\section{Eulerian and Lagrangian strain of compressed MgO: limits and scaling}

A crystal of MgO in a diamond anvil cell is compressed from the reference volume $V_0$ to $V$, with $V/V_0=0.8$. The Lagrangian strain refers the change of length to the uncompressed crystal, the Almansi (Eulerian) strain to the compressed one. This page derives how the two scale with compression, and what follows for the pressure when the energy is quadratic in one or the other.

\subsection{Conventions}

A material point moves from $\mathbf X$ to $\mathbf x$, and $d\mathbf x=\mathbf F\,d\mathbf X$ with $\det\mathbf F>0$. Lengths before and after are $dS$ and $ds$. Extension counts as positive strain, compression as positive pressure. With $\mathbf B=\mathbf F\mathbf F^{T}$, the two strains are
\begin{equation}
\mathbf E=\tfrac12(\mathbf F^{T}\mathbf F-\mathbf I),\qquad
\mathbf e=\tfrac12(\mathbf I-\mathbf B^{-1}).
\end{equation}
Since $d\mathbf X=\mathbf F^{-1}d\mathbf x$, we have $dS^2=d\mathbf x\cdot\mathbf B^{-1}d\mathbf x$. Therefore
\begin{equation}
ds^2-dS^2=2\,d\mathbf X\cdot\mathbf E\,d\mathbf X=2\,d\mathbf x\cdot\mathbf e\,d\mathbf x .
\end{equation}
This holds for every $d\mathbf x$ and both tensors are symmetric, so $\mathbf e=\mathbf F^{-T}\mathbf E\,\mathbf F^{-1}$.

For a uniform isotropic deformation $\mathbf F=v^{1/3}\mathbf I$, where $v=V/V_0$. Then $\mathbf e=-f\,\mathbf I$ and $\mathbf E=\eta\,\mathbf I$, with
\begin{equation}
f=\tfrac12\left(v^{-2/3}-1\right),\qquad
\eta=\tfrac12\left(v^{2/3}-1\right),\qquad
(1+2f)(1+2\eta)=1 .
\label{eq:pair}
\end{equation}
The minus sign in the definition of $f$ makes it positive in compression.

\subsection{Dimensional analysis}

Strain has no dimension, and $V$ and $V_0$ form one dimensionless group, $v$. Hence $f$ and $\eta$ depend on $v$ alone, and the size of the sample drops out.

Now let a model have the bulk modulus $K_0$ at $V_0$ as its one dimensional material parameter. The pressure $P$ and the strain energy $W$ must then take the forms
\begin{equation}
P=K_0\,\Phi(v),\qquad W=K_0V_0\,\Psi(v),\qquad \Phi=-\frac{d\Psi}{dv}.
\end{equation}
At fixed $v$ the pressure is proportional to $K_0$. The choice of strain measure enters through the function $\Psi$.

\subsection{Small compression}

A convenient variable is $y=\ln(V_0/V)$, which is positive in compression. Equation \eqref{eq:pair} becomes
\begin{equation}
f=\tfrac12\left(e^{2y/3}-1\right)=\frac y3+\frac{y^2}{9}+\dots,\qquad
-\eta=\tfrac12\left(1-e^{-2y/3}\right)=\frac y3-\frac{y^2}{9}+\dots
\end{equation}
The leading terms agree. The leading relative corrections are $+y/3$ and $-y/3$, equal in size and opposite in sign.

In terms of the fractional volume loss $c=1-v$ the same functions read
\begin{equation}
f=\frac c3+\frac{5c^2}{18}+\dots,\qquad -\eta=\frac c3+\frac{c^2}{18}+\dots
\end{equation}
Here both corrections are positive, so a statement about the sign of a correction has to name the expansion variable.

The ratio of the two measures follows from \eqref{eq:pair} without expansion:
\begin{equation}
\frac{f}{-\eta}=1+2f=v^{-2/3}.
\end{equation}
The ratio reaches $1+p$ at $v=(1+p)^{-3/2}$. For $p=0.1$ this is $v=0.867$.

\subsection{Large compression and large expansion}

As $v\to0$,
\begin{equation}
f=\tfrac12 v^{-2/3}\left(1-v^{2/3}\right)\to\infty,\qquad
\eta=-\tfrac12+\tfrac12v^{2/3}\to-\tfrac12 .
\end{equation}
The Eulerian strain grows without bound, while the Lagrangian strain saturates. The relative correction to the power law for $f$ is $-v^{2/3}$.

Replacing $v$ by $1/v$ exchanges $f$ and $\eta$. In expansion the roles are therefore reversed: as $v\to\infty$, $f\to-\tfrac12$ and $\eta$ grows as $\tfrac12v^{2/3}$.

As the crossover in compression we take the point $2f=1$, where the two terms of $1+2f$ are equal. It lies at $v=2^{-3/2}=0.354$. There $\eta=-\tfrac14$, halfway to its bound, so one point serves both measures. The mirror point in expansion is $v=2^{3/2}=2.83$.

The volume ratio $v=V/V_0$ runs from 0.1 to 1 in the plot of $f$, $-\eta$ and their common leading term $y/3$ for isotropic compression. The three curves merge near $v=1$; towards small $v$ the Eulerian strain climbs steeply above $y/3$, while the Lagrangian one stays below it and under its bound. At the marked crossover $f$ passes the value $\tfrac12$ that $-\eta$ never reaches.

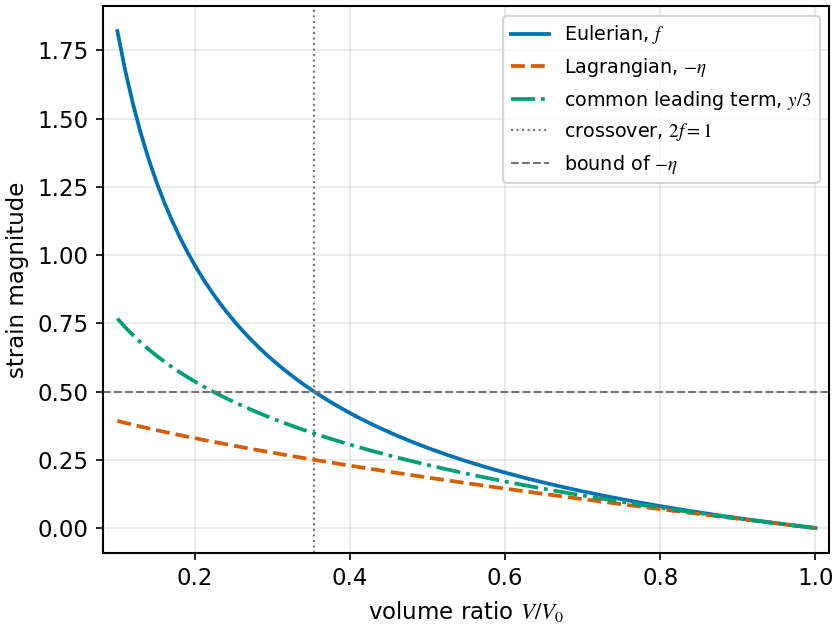

\subsection{Consequences for the pressure}

Take two model energies, each quadratic in one strain measure:
\begin{equation}
W_{\rm E}=\tfrac92K_0V_0f^2,\qquad W_{\rm L}=\tfrac92K_0V_0\eta^2 .
\end{equation}
Differentiation at fixed temperature, $P=-dW/dV$, gives
\begin{equation}
P_{\rm E}=\tfrac32K_0\left(v^{-7/3}-v^{-5/3}\right)=3K_0e^{2y}\sinh\frac y3,
\end{equation}
\begin{equation}
P_{\rm L}=\tfrac32K_0\left(v^{-1/3}-v^{1/3}\right)=3K_0\sinh\frac y3 .
\end{equation}
Their ratio is $P_{\rm E}/P_{\rm L}=v^{-2}$.

\paragraph{Small $y$.} The expansions are
\begin{equation}
\frac{P_{\rm E}}{K_0}=y+2y^2+\dots,\qquad \frac{P_{\rm L}}{K_0}=y+\frac{y^3}{54}+\dots
\end{equation}
The bulk modulus is $K=-V\,dP/dV=dP/dy$, so both models have $K=K_0$ at $V_0$. Its pressure derivative there is $K_0'=(d^2P/dy^2)/(dP/dy)$, which equals 4 in the Eulerian model and 0 in the Lagrangian one. A quadratic energy thus fixes $K_0'$ through the choice of strain.

\paragraph{Large compression.} As $v\to0$,
\begin{equation}
P_{\rm E}\simeq\tfrac32K_0v^{-7/3}\left(1-v^{2/3}\right),\qquad
P_{\rm L}\simeq\tfrac32K_0v^{-1/3}\left(1-v^{2/3}\right).
\end{equation}
Both pressures diverge, but the energies behave differently: $W_{\rm E}$ grows as $\tfrac98K_0V_0v^{-4/3}$, while $W_{\rm L}$ tends to $\tfrac98K_0V_0$. In the Lagrangian model finite work takes the crystal to zero volume, a direct result of the bound on $\eta$.

\paragraph{Expansion.} In the Eulerian model the tension $-P_{\rm E}$ has a maximum where $v^{2/3}=7/5$, that is at $v=1.66$ and $f=-1/7$. There $K=0$, and beyond it $K<0$, so the model crystal is unstable against uniform dilation at controlled pressure. The largest tension is $0.185\,K_0$. The Lagrangian model has $K=\tfrac12K_0(v^{-1/3}+v^{1/3})>0$ and no such limit.

\paragraph{Crossover.} In $P_{\rm E}$ the second term of the expansion equals the first at $y=\tfrac12$, or $v=0.607$. The two pressures differ by a factor of 2 at $v=2^{-1/2}=0.707$. Both points come at weaker compression than the crossover of the strains.

The table lists the strains and scaled pressures. It contains no material parameter.

\begin{center}
\begin{tabular}{lllll}
$v$ & $f$ & $-\eta$ & $P_{\rm E}/K_0$ & $P_{\rm L}/K_0$\\
\hline
0.99 & 0.00336 & 0.00334 & 0.0103 & 0.0101\\
0.9 & 0.0364 & 0.0339 & 0.130 & 0.105\\
0.8 & 0.0802 & 0.0691 & 0.349 & 0.223\\
0.1 & 1.82 & 0.392 & 254 & 2.54
\end{tabular}
\end{center}

\subsection{Second parameter: departure from isotropy}

Let the compression along the cell axis $z$ differ from the lateral one at the same volume:
\begin{equation}
\mathbf F=v^{1/3}\,\mathrm{diag}\left(e^{s},e^{s},e^{-2s}\right).
\end{equation}
For $s>0$ the crystal is shortened more along $z$. Define the mean strains $\bar f=-\tfrac13\mathrm{tr}\,\mathbf e$ and $\bar\eta=\tfrac13\mathrm{tr}\,\mathbf E$, and keep $f$ and $\eta$ for the functions of $v$ in \eqref{eq:pair}. Then
\begin{equation}
1+2\bar f=(1+2f)\,G(s),\qquad 1+2\bar\eta=(1+2\eta)\,G(-s),\qquad
G(s)=\tfrac13\left(2e^{-2s}+e^{4s}\right).
\end{equation}
$G(s)$ is the arithmetic mean of three positive numbers with product 1. Hence $G\ge1$, with equality at $s=0$ alone, and $(1+2\bar f)(1+2\bar\eta)\ge1$. The product relation in \eqref{eq:pair} therefore tests for isotropy within this family of deformations.

\paragraph{Small $s$.} Since $G(s)=1+4s^2+\dots$,
\begin{equation}
\bar f-f\simeq2s^2(1+2f),\qquad \bar\eta-\eta\simeq2s^2(1+2\eta).
\end{equation}
The distortion enters the mean strains at second order.

\paragraph{Large $|s|$.} For $s>0$ the form $G=\tfrac13e^{4s}(1+2e^{-6s})$ shows growth as $e^{4s}$, carried by the shortened axis. For $s<0$, $G=\tfrac23e^{2|s|}(1+\tfrac12e^{-6|s|})$ grows as $e^{2|s|}$, carried by the two lateral axes. The leading small-$s$ correction to $G$ reaches 1 at $|s|=\tfrac12$, which marks the crossover.

\paragraph{Distortion against compression.} The shift $\bar f-f$ equals $f$ itself when $G(s)-1=-2\eta$. For weak compression this gives $s\simeq\sqrt{-\eta/2}$.

\subsection{Numbers for MgO at $V/V_0=0.8$}

\paragraph{Strains.} For isotropic compression each edge of the cubic cell shrinks by the factor $v^{1/3}=0.928$, and $y=0.223$. The strains are
\begin{equation}
f=0.08020,\qquad \eta=-0.06911.
\end{equation}
The common leading term is $y/3=0.07438$. With the second-order term the expansions give $f\simeq0.07991$ and $\eta\simeq-0.06885$. The ratio $f/(-\eta)$ is $1.16$.

\paragraph{Pressures.} For a cubic crystal $K_0=(C_{11}+2C_{12})/3$. The compiled values $C_{11}=306$ GPa and $C_{12}=95$ GPa (R\aa sander 2015) give $K_0=165$ GPa. They are taken here as isothermal constants at $V_0$ and zero pressure. The two models then yield
\begin{equation}
P_{\rm E}=57.7\ \mathrm{GPa},\qquad P_{\rm L}=36.9\ \mathrm{GPa},
\end{equation}
with the ratio $v^{-2}=1.56$. These are pressures of the model energies at the given volume. The leading term alone gives $K_0y=36.9$ GPa.

\paragraph{Distortion.} For an assumed $s=0.01$, the leading shift of $\bar f$ is $0.29$ percent of $f$. The shift would equal $f$ at $s=0.173$, while the weak-compression estimate gives the larger value $0.186$.

\paragraph{Position among the crossovers.} The state $v=0.8$ lies beyond the point where $f$ exceeds $-\eta$ by the fraction $p=0.1$. It has not reached the factor of 2 between the pressures, nor the strain crossover at $2f=1$. At this compression the strain measure must be named with each strain value, and the model pressure depends more strongly on the choice than the strain does: the ratios are $v^{-2}$ and $v^{-2/3}$.